\section*{Electron-hopping diffusion in a redox film}

\subsection*{1. Premises and conventions}

A film holds redox centres in two forms, R (reduced, carrying the electron) and O (oxidised). Concentrations $c_R$, $c_O$ are in moles per volume and vary along $x$.

\begin{enumerate}
\item The total concentration is uniform: $c_R+c_O=C$.
\item Electrons pass by the self-exchange R + O $\to$ O + R. Both sides are chemically identical, and there is no electric field in the film, so a hop and its reverse have the same rate constant.
\item R and O are placed without correlation. Hops from R at $\mathbf r$ to O at $\mathbf r+\mathbf R$ occur at the rate $w(R)\,c_R(\mathbf r)\,c_O(\mathbf r+\mathbf R)$ per volume at $\mathbf r$ and per volume of $\mathbf R$. The kernel $w$ depends on the distance $R=|\mathbf R|$ alone.
\item The bimolecular constant $k_{ex}$ counts hops in all directions:
\begin{equation}
k_{ex}=\int w(R)\,d^3R .
\label{kex}
\end{equation}
In a uniform film the hop rate per volume is then $k_{ex}c_Rc_O$.
\end{enumerate}

Until Section 5 the centres do not move. The flux $J$ counts moles of electrons per area and time towards $+x$.

\subsection*{2. From bimolecular exchange to Fick's law}

\textbf{Step 1: the product terms cancel.} Take two points, $x$ and $x+s$, with $s=R_x>0$. The forward rate minus the reverse rate is proportional to
\begin{align}
&c_R(x)\,[C-c_R(x+s)]-c_R(x+s)\,[C-c_R(x)]\nonumber\\
&\qquad=C\,[c_R(x)-c_R(x+s)] .
\label{cancel}
\end{align}
The net rate is linear in $c_R$, although each single rate is bilinear.

\textbf{Step 2: count crossings.} A hop of $x$-component $s$ crosses the plane $x_0$ if it starts between $x_0-s$ and $x_0$. Hence
\begin{equation}
J(x_0)=C\int_{R_x>0}\! d^3R\;w(R)\int_{x_0-s}^{x_0}\![c_R(x)-c_R(x+s)]\,dx .
\label{flux}
\end{equation}

\textbf{Step 3: expand the profile.} Expand $c_R$ about $x_0$ to third order. The inner integral becomes
\begin{equation}
-s^2\left[c_R'(x_0)+\frac{s^2}{12}\,c_R'''(x_0)\right].
\label{expand}
\end{equation}
The second derivative drops out. Let the profile vary slowly over one hop, so that the $c_R'''$ term may be dropped too.

\textbf{Step 4: average over directions.} The integrand $wR_x^2$ is even in $R_x$, so the half-space gives half the full integral. Isotropy gives $\int wR_x^2\,d^3R=\tfrac13\int wR^2\,d^3R$. Therefore
\begin{equation}
J=-D_E\,\frac{dc_R}{dx},\qquad
D_E=\frac{C}{6}\int w(R)\,R^2\,d^3R=\frac{k_{ex}C}{6}\,\langle R^2\rangle ,
\label{general}
\end{equation}
where $\langle R^2\rangle$ is the mean over the normalised kernel $w/k_{ex}$.

\textbf{Step 5: conservation.} Electrons are conserved, so $\partial c_R/\partial t=-\partial J/\partial x$. Since $C$ is uniform, $D_E$ is constant and
\begin{equation}
\frac{\partial c_R}{\partial t}=D_E\,\frac{\partial^2c_R}{\partial x^2}.
\label{fick2}
\end{equation}

\subsection*{3. Hops of one fixed length in three dimensions}

Let exchange occur at the centre-to-centre distance $\delta$. Then $\langle R^2\rangle=\delta^2$ and
\begin{equation}
\boxed{D_E=\tfrac16\,k_{ex}\,\delta^2\,C}
\label{DE}
\end{equation}

The term dropped in Step 3 can now be evaluated. With $R_x=\delta u$, the averages over the sphere are $\langle u^2\rangle=1/3$ and $\langle u^4\rangle=1/5$. Keeping the term gives
\begin{equation}
J=-D_E\left[c_R'+\frac{\delta^2}{20}\,c_R'''\right].
\label{corr}
\end{equation}
For a profile $\propto e^{-x/L}$ the relative correction is $\delta^2/(20L^2)$.

\subsection*{4. Hops between layers (Laviron; Andrieux and Sav\'eant)}

Now place the centres in layers $j$ at $x=j\delta$. Here $k$ is the rate constant towards \emph{one} neighbouring layer: $k\,\delta\,c_{R,j}\,c_{O,j+1}$ moles of electrons pass from layer $j$ to layer $j+1$ per area and time. The cancellation \eqref{cancel} applies again:
\begin{equation}
J_{j\to j+1}=k\,\delta\,C\,(c_{R,j}-c_{R,j+1}).
\end{equation}
One layer contains $\delta\,c_{R,j}$ per area, so its balance is
\begin{equation}
\frac{dc_{R,j}}{dt}=kC\,(c_{R,j-1}-2c_{R,j}+c_{R,j+1}).
\end{equation}
A mode $\cos(qj\delta)$ decays at the rate $2kC(1-\cos q\delta)$. For $q\delta\to0$ this tends to $kC\delta^2q^2$. Fick's law gives $D_Eq^2$, hence
\begin{equation}
\boxed{D_E=k\,C\,\delta^2}
\label{layer}
\end{equation}

Equations \eqref{DE} and \eqref{layer} differ in the meaning of the constant. On a simple cubic lattice, $k_{ex}$ is shared by six neighbours, one of which lies in the next layer. Thus $k=k_{ex}/6$, and the two results agree.

\subsection*{5. Freely moving centres (Dahms and Ruff)}

Let R and O also diffuse as whole molecules, both with the coefficient $D_{phys}$. Equal coefficients keep $C$ uniform. Let this motion leave the placement uncorrelated, so that premise 3 still holds. Electrons then cross a plane in two ways: inside a moving R, with flux $-D_{phys}c_R'$, and by hopping, with flux $-D_Ec_R'$. The fluxes add:
\begin{equation}
\boxed{D_{app}=D_{phys}+\tfrac16\,k_{ex}\,\delta^2\,C}
\label{DR}
\end{equation}

\subsection*{6. Tethered centres: bounded motion}

Let each centre move about a fixed anchor. Its displacement is Gaussian and isotropic, with variance $\sigma^2$ along each axis. Anchors are placed without correlation, and displacements of different centres are independent. They re-equilibrate much faster than electrons hop.

There is no long-range molecular diffusion, so $c_R$ is taken as a function of anchor position. For two anchors separated by $\mathbf R$, the centres are separated by $\mathbf r=\mathbf R+\mathbf q$, where $\mathbf q$ is the difference of the two displacements. Define the range $\lambda$ by the variance of $\mathbf q$ along one axis:
\begin{equation}
\lambda^2=\sigma^2+\sigma^2=2\sigma^2,\qquad \langle q^2\rangle=3\lambda^2 .
\end{equation}

Let $w_0(r)$ be the fixed-distance kernel of Section 3 and $g(\mathbf q)$ the normalised distribution of $\mathbf q$. Fast motion averages the rate between two anchors:
\begin{equation}
w(R)=\int w_0(|\mathbf R+\mathbf q|)\,g(\mathbf q)\,d^3q .
\end{equation}
Integration over $\mathbf R$ leaves $k_{ex}$ unchanged. Substituting $\mathbf R=\mathbf r-\mathbf q$ in the second moment gives
\begin{equation}
\langle R^2\rangle=\langle r^2\rangle-2\langle\mathbf r\cdot\mathbf q\rangle+\langle q^2\rangle=\delta^2+3\lambda^2 .
\end{equation}
The middle term vanishes because $\mathbf r$ and $\mathbf q$ are independent and isotropic under the weight $w_0(r)g(\mathbf q)$. Equation \eqref{general} then yields
\begin{equation}
\boxed{D_{app}=\tfrac16\,k_{ex}\,(\delta^2+3\lambda^2)\,C}
\label{bounded}
\end{equation}
Setting $\lambda=0$ recovers \eqref{DE}.

\subsection*{7. Numerical illustration: a model Os(bpy)$_3^{2+/3+}$ film in Nafion}

R is the Os(II) complex and O the Os(III) complex. All film parameters are assumed: $k_{ex}$ = 100 m$^3$ mol$^{-1}$ s$^{-1}$, $C$ = 500 mol m$^{-3}$ and $\delta$ = 1.3 nm. The results belong to this model film.

\textbf{Fixed centres.} Equation \eqref{DE} gives $D_E$ = 1.41 × 10⁻¹⁰ cm$^2$ s$^{-1}$. The equivalent layer constant is $k=k_{ex}/6$ = 16.7 m$^3$ mol$^{-1}$ s$^{-1}$.

\textbf{Free centres.} With an assumed $D_{phys}$ = 2.0 × 10⁻¹¹ cm$^2$ s$^{-1}$, equation \eqref{DR} gives $D_{app}$ = 1.61 × 10⁻¹⁰ cm$^2$ s$^{-1}$.

\textbf{Tethered centres.} With an assumed range $\lambda$ = 0.4 nm in place of free diffusion, equation \eqref{bounded} gives $D_{app}$ = 1.81 × 10⁻¹⁰ cm$^2$ s$^{-1}$. This is 1.28 times the value for fixed centres.

Which kind of motion, free or tethered, raises the diffusion coefficient more as the total concentration $C$ changes? The figure shows the three cases against $C$, with $k_{ex}$ = 100 m$^3$ mol$^{-1}$ s$^{-1}$, $\delta$ = 1.3 nm, $D_{phys}$ = 2.0 × 10⁻¹¹ cm$^2$ s$^{-1}$ and $\lambda$ = 0.4 nm held fixed. Free motion shifts the line for fixed centres upwards by a constant, whereas tethered motion makes it steeper, so that tethered centres give the larger $D_{app}$ above $C$ = 250 mol m$^{-3}$.

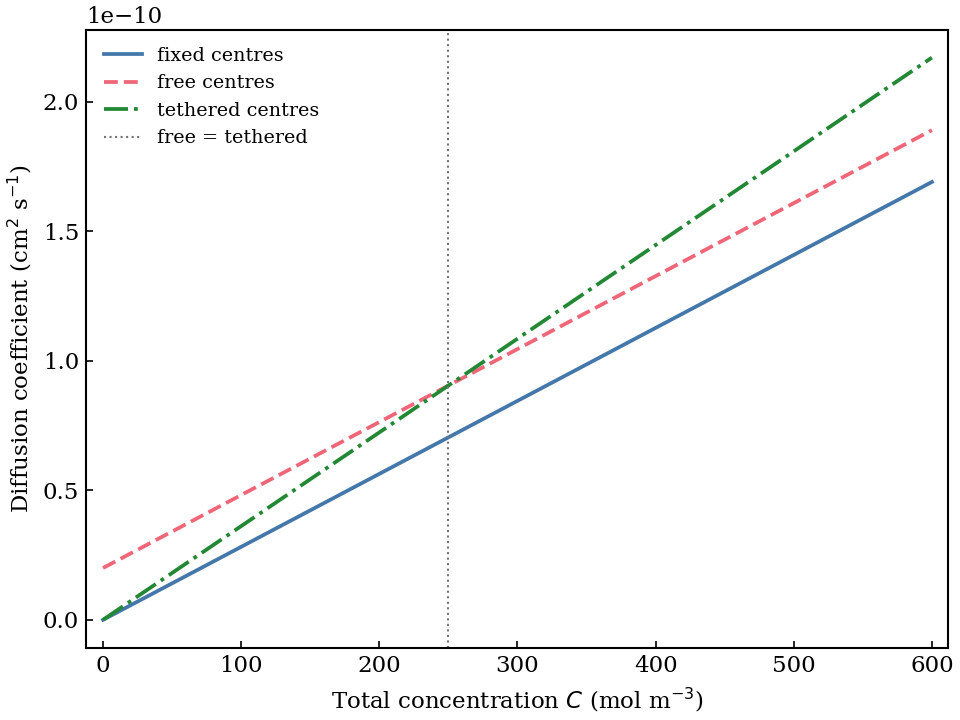

\textbf{Check of the slow-profile premise in a sweep.} Take the film with fixed centres, initially all Os(III), and sweep the potential downwards at $v$ = 0.1 V s$^{-1}$ and $T$ = 298 K. Let the electrode reaction be Nernstian and the solution ideal. At the foot of the wave, where $c_R\ll C$, the surface concentration grows as $e^{t/\tau}$ with
\begin{equation}
\tau=\frac{R_gT}{Fv},
\end{equation}
where $R_g$ is the gas constant and $F$ the Faraday constant. Let the film be much thicker than $L$ below, and let the starting transient have died away. The solution of \eqref{fick2} that decays into the film is
\begin{equation}
c_R\propto e^{t/\tau-x/L},\qquad L=\sqrt{D_E\tau}.
\end{equation}
Here $\tau$ = 0.257 s and $L$ = 60.1 nm, more than ten times $\delta$. The relative correction from \eqref{corr} is $\delta^2/(20L^2)$ = 2.34 × 10⁻⁵, so Fick's law holds for this profile to better than one part in a thousand.